# Loss of forward motion of an electron in doped GaAs

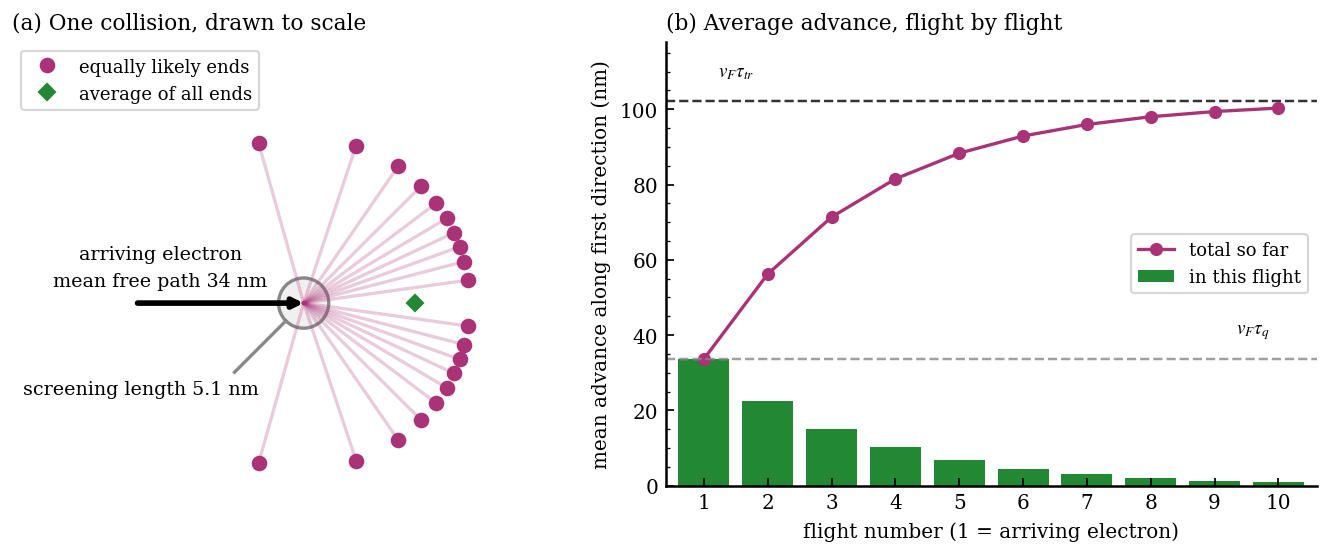

**Figure 1.** Impurity scattering of a Fermi-level electron in n-type GaAs ($10^{18}$ cm⁻³, one donor per electron), calculated for independent donors in the Born approximation with Thomas-Fermi screening at zero temperature. (a) Representative ends of the flight after one collision, each drawn one mean free path long and folded into the plane; the diamond averages the full angular distribution. (b) Mean advance along the initial direction, per flight and accumulated. Dashed lines: $v_F\tau_q$ and $v_F\tau_{tr}$, with $v_F$ the Fermi velocity and $\tau_q$, $\tau_{tr}$ the quantum and transport lifetimes.

An electron arriving at a donor usually leaves in a forward direction, but the rare large deflections dominate its loss of momentum. In Fig. 1a, this loss appears as the horizontal shortfall of each end from a point one free path straight ahead. The two leftmost pairs of ends represent a fifth of the collisions, yet contribute about 60% of the total shortfall. The diamond marks the mean advance that survives, and its distance from the collision centre reappears as the second bar in Fig. 1b.

At later collisions the azimuth is again random, so the mean projection on the first direction is multiplied each time by the same factor, $g=\langle\cos\theta\rangle$, where $\theta$ is the deflection angle. The ratio of the first two bars gives $g\approx0.67$. The accumulated advance therefore tends to $v_F\tau_q/(1-g)$, or about three free paths, which is the level of the upper dashed line. The transport length is thus a sum of fading contributions from many flights, although the mean length of each flight remains $v_F\tau_q$. The gap between the magenta curve and its limit closes by the same factor $g$ per flight. A partial-wave treatment of the same donor potential lowers $\tau_{tr}/\tau_q$ by 7%, leaving this picture intact.